# Linewidth and placement error in double exposure: a wrong attempt and its repair

## Model and conventions

Two ArF exposures print neighbouring trenches in one positive-tone resist layer, which is developed once, after both. We want the change in width and position that the latent image of the first exposure causes in the trench printed by the second. The resist is modelled as a threshold detector: it responds to the total dose received, its sensitivity is unchanged by the first exposure, and it clears wherever the total dose exceeds $E_{\rm th}$.

The coordinate $x$ increases to the right. The second exposure is centred at $x=0$ and the first at $x=s$. Each aerial image is normalised to unit peak and is assumed to be a Gaussian on a uniform background $\beta$:

$$I_2(x)=\beta+(1-\beta)\,e^{-x^2/2\sigma^2},\qquad I_1(x)=I_2(x-s). \tag{1}$$

The background is 3 percent and the separation is $s=$ 170 nm. The peak doses are $D_1=$ 20 mJ/cm² for the first exposure and $D_2=$ 40 mJ/cm² for the second. We assume an image width $\sigma=$ 40 nm and a threshold $E_{\rm th}=$ 15 mJ/cm², so all numerical results are those of this model.

The reference is the trench that the second exposure would print alone. For $\beta D_2<E_{\rm th}<D_2$ its edges lie at $x_L=-a$ and $x_R=+a$, where $D_2I_2=E_{\rm th}$. From Eq. (1),

$$a=\sigma\sqrt{2\ln\frac{1-\beta}{E_{\rm th}/D_2-\beta}},\qquad g\equiv|I_2'(\pm a)|=\left(\frac{E_{\rm th}}{D_2}-\beta\right)\frac{a}{\sigma^2}. \tag{2}$$

The reference width is $2a=$ 115 nm, and $g=$ 0.0124 nm⁻¹. The slope of $I_2$ is $+g$ at the left edge and $-g$ at the right edge. If the edges move by $\delta_L$ and $\delta_R$, both counted positive to the right, the width and the centre change by

$$\Delta W=\delta_R-\delta_L,\qquad \Delta x_c=\tfrac12(\delta_R+\delta_L). \tag{3}$$

## The wrong attempt

**The argument in this section is wrong, and so are its results.** Its equations carry the letter W.

The second exposure alone prints its edges where the aerial intensity equals $E_{\rm th}/D_2$. Both images fall on the same resist, so the attempt adds them and keeps that threshold:

$$I_1(x)+I_2(x)=\frac{E_{\rm th}}{D_2}. \tag{W1}$$

It then expands $I_2$ to first order about each reference edge and evaluates the small term $I_1$ at that edge. This gives $g\delta_L+I_1(x_L)=0$ and $-g\delta_R+I_1(x_R)=0$. With Eq. (3),

$$\Delta W^{\rm wrong}=\frac{I_1(x_L)+I_1(x_R)}{g},\qquad \Delta x_c^{\rm wrong}=\frac{I_1(x_R)-I_1(x_L)}{2g}. \tag{W2}$$

Equation (1) gives $I_1(x_L)=$ 0.0300 and $I_1(x_R)=$ 0.0486. The wrong answer is therefore a widening of 6.34 nm and a shift of 0.750 nm to the right.

## The symptom

Equation (W2) has the dimension of length, widens the trench and moves it toward its brighter side, so neither units nor signs expose it. What exposes it is that **the first dose $D_1$ does not appear**. Let $D_1\to0$. The first exposure then delivers nothing, the resist holds no latent image from it, and the edges must return to $\pm a$. Equation (W2) still predicts a widening of 6.34 nm, caused by an exposure that never took place.

A second check is to compute the dose that the resist receives at the predicted edges. Adding the doses of the two exposures gives 14.4 mJ/cm² at the predicted left edge and 14.2 mJ/cm² at the predicted right edge. Both values lie below the threshold of 15 mJ/cm². The supposed edges are inside resist that does not clear.

## The faulty line

The fault is in Eq. (W1), and the expansion that follows it inherits the fault. Multiplied by $D_2$, that equation reads

$$D_2I_1(x)+D_2I_2(x)=E_{\rm th},$$

which assigns the dose of the second exposure to the first as well. A normalised aerial image describes the shape of an exposure and carries no information on how much energy was delivered. The quantities that add in the resist are the doses $D_1I_1$ and $D_2I_2$. In the units of Eq. (W1), the first image must therefore carry the weight $D_1/D_2$.

Readjusting the threshold does not supply this weight. Raising the right side of Eq. (W1) by a small constant $\tau$ replaces $I_1$ by $I_1-\tau$ at both edges. The widening in Eq. (W2) falls by $2\tau/g$, but $\tau$ cancels from the shift. A threshold fitted to the correct width thus leaves the first-order placement error as wrong as before.

## The mended derivation

Define the residual dose of the first exposure as $b(x)=D_1I_1(x)$. The edges satisfy

$$D_2I_2(x)+b(x)=E_{\rm th}. \tag{4}$$

At a reference edge $x_e$, let $S=D_2I_2'(x_e)$ and $C=D_2I_2''(x_e)$ be the slope and curvature of the second dose profile, and let $b$ and $b'$ be the residual dose and its slope. Put $x=x_e+\delta$ in Eq. (4) and subtract $D_2I_2(x_e)=E_{\rm th}$:

$$S\delta+\tfrac12C\delta^2+b+b'\delta+\dots=0.$$

Both $b$ and $b'$ are proportional to $D_1$. For $S\ne0$ we solve order by order in $D_1$. The first order gives $\delta=-b/S$, and inserting this in the two quadratic terms gives

$$\delta=-\frac{b}{S}+\left(\frac{bb'}{S^2}-\frac{Cb^2}{2S^3}\right)+O(D_1^3). \tag{5}$$

The two edge slopes have the same magnitude,

$$G=D_2\,g,$$

which is a dose per unit length. The bracket in Eq. (5) is small compared with the leading term when $|b'|/G\ll1$ and $|C|b/2G^2\ll1$.

For a bright feature $S=+G$ on the left and $S=-G$ on the right. With $b_L=D_1I_1(x_L)$ and $b_R=D_1I_1(x_R)$, the leading term gives $\delta_L=-b_L/G$ and $\delta_R=+b_R/G$, so both edges move outward. Equation (3) then yields

$$\boxed{\;\Delta W=\frac{b_L+b_R}{G},\qquad \Delta x_c=\frac{b_R-b_L}{2G}\;} \tag{6}$$

The sum of the residual doses sets the widening. Their difference moves the trench toward the edge with the larger residual dose. Both changes vanish as $D_1\to0$, which removes the symptom. Equation (6) holds to first order in the residual dose, for additive doses, a fixed threshold and edge slopes of equal magnitude. Its derivation does not use the Gaussian shape.

## The size of the error

Substituting $b=D_1I_1$ and $G=D_2g$ in Eq. (6) and comparing with Eq. (W2) gives

$$\Delta W^{\rm wrong}=\frac{D_2}{D_1}\,\Delta W,\qquad \Delta x_c^{\rm wrong}=\frac{D_2}{D_1}\,\Delta x_c. \tag{7}$$

Both first-order results are off by the relative amount $(D_2-D_1)/D_1$. The unweighted sum overestimates them when the first dose is the smaller and underestimates them when it is the larger. A check made at equal doses cannot reveal the slip.

The dose-weighted widening falls to zero with the first dose, while the unweighted one stays at 6.34 nm in first order and at 7.19 nm without expansion. The figure shows $\Delta W$ against $D_1$ from Eqs. (6) and (W2) and from numerical solutions of Eqs. (4) and (W1), with $D_2=$ 40 mJ/cm², $s=$ 170 nm and the other parameters unchanged. Each wrong curve crosses its dose-weighted counterpart only at $D_1=D_2$.

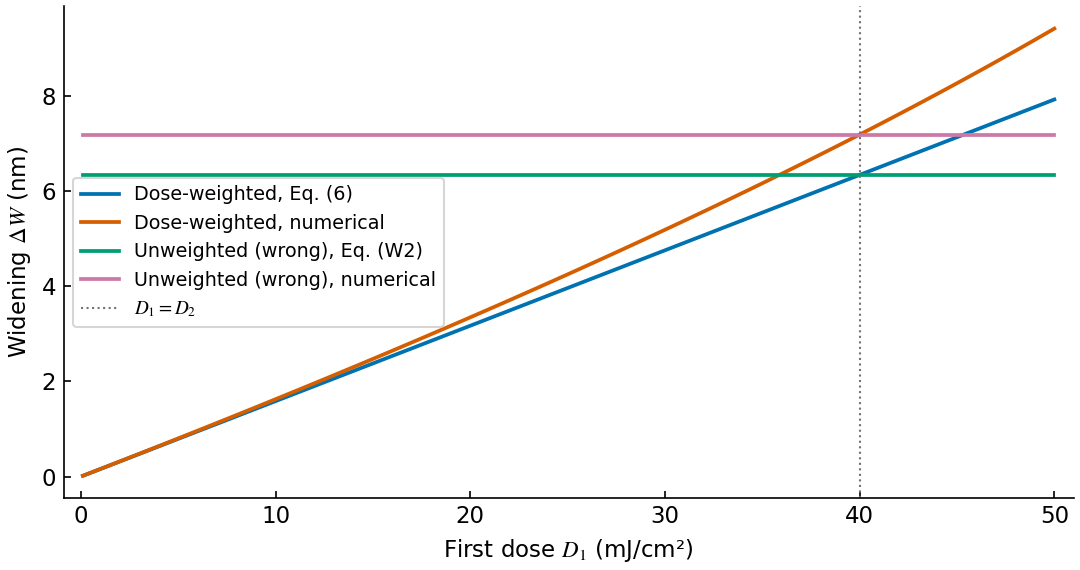

In the present setting $b_L=$ 0.600 mJ/cm², $b_R=$ 0.972 mJ/cm² and $G=$ 0.496 mJ/cm² per nm. The uniform background contributes $2\beta D_1/G=$ 2.42 nm to the widening and nothing to the shift. The Gaussian tail of the first image supplies the rest of the widening and all of the shift. Midway between the trench centres the total dose is 7.89 mJ/cm², below threshold, so a resist line separates the two trenches.

The table compares the first-order formulas, and also the edges found by solving Eqs. (W1) and (4) numerically without expansion.

| Quantity | Unweighted, wrong (nm) | Dose-weighted (nm) | Error (nm) |
|---|---|---|---|
| $\Delta W$, first order | 6.34 | 3.17 | 3.17 |
| $\Delta x_c$, first order | 0.750 | 0.375 | 0.375 |
| $\Delta W$, numerical | 7.19 | 3.35 | 3.84 |
| $\Delta x_c$, numerical | 1.115 | 0.449 | 0.666 |

The gap between the first-order and numerical values in the dose-weighted column is the truncation error of Eq. (6). For the images of Eq. (1),

$$C=(E_{\rm th}-\beta D_2)\,\frac{a^2-\sigma^2}{\sigma^4},\qquad b'=(b-\beta D_1)\,\frac{s-x_e}{\sigma^2}.$$

At the right edge the two expansion parameters are $|b'|/G=$ 0.0527 and $|C|b/2G^2=$ 0.0182. Keeping the bracket of Eq. (5) at both edges gives $\Delta W=$ 3.32 nm and $\Delta x_c=$ 0.438 nm, which closes most of the gap.

For both quantities the slip costs more than the truncation does. At first order it overstates the widening and the shift by 100 percent, making the trench 3.17 nm too wide and placing it 0.375 nm too far to the right.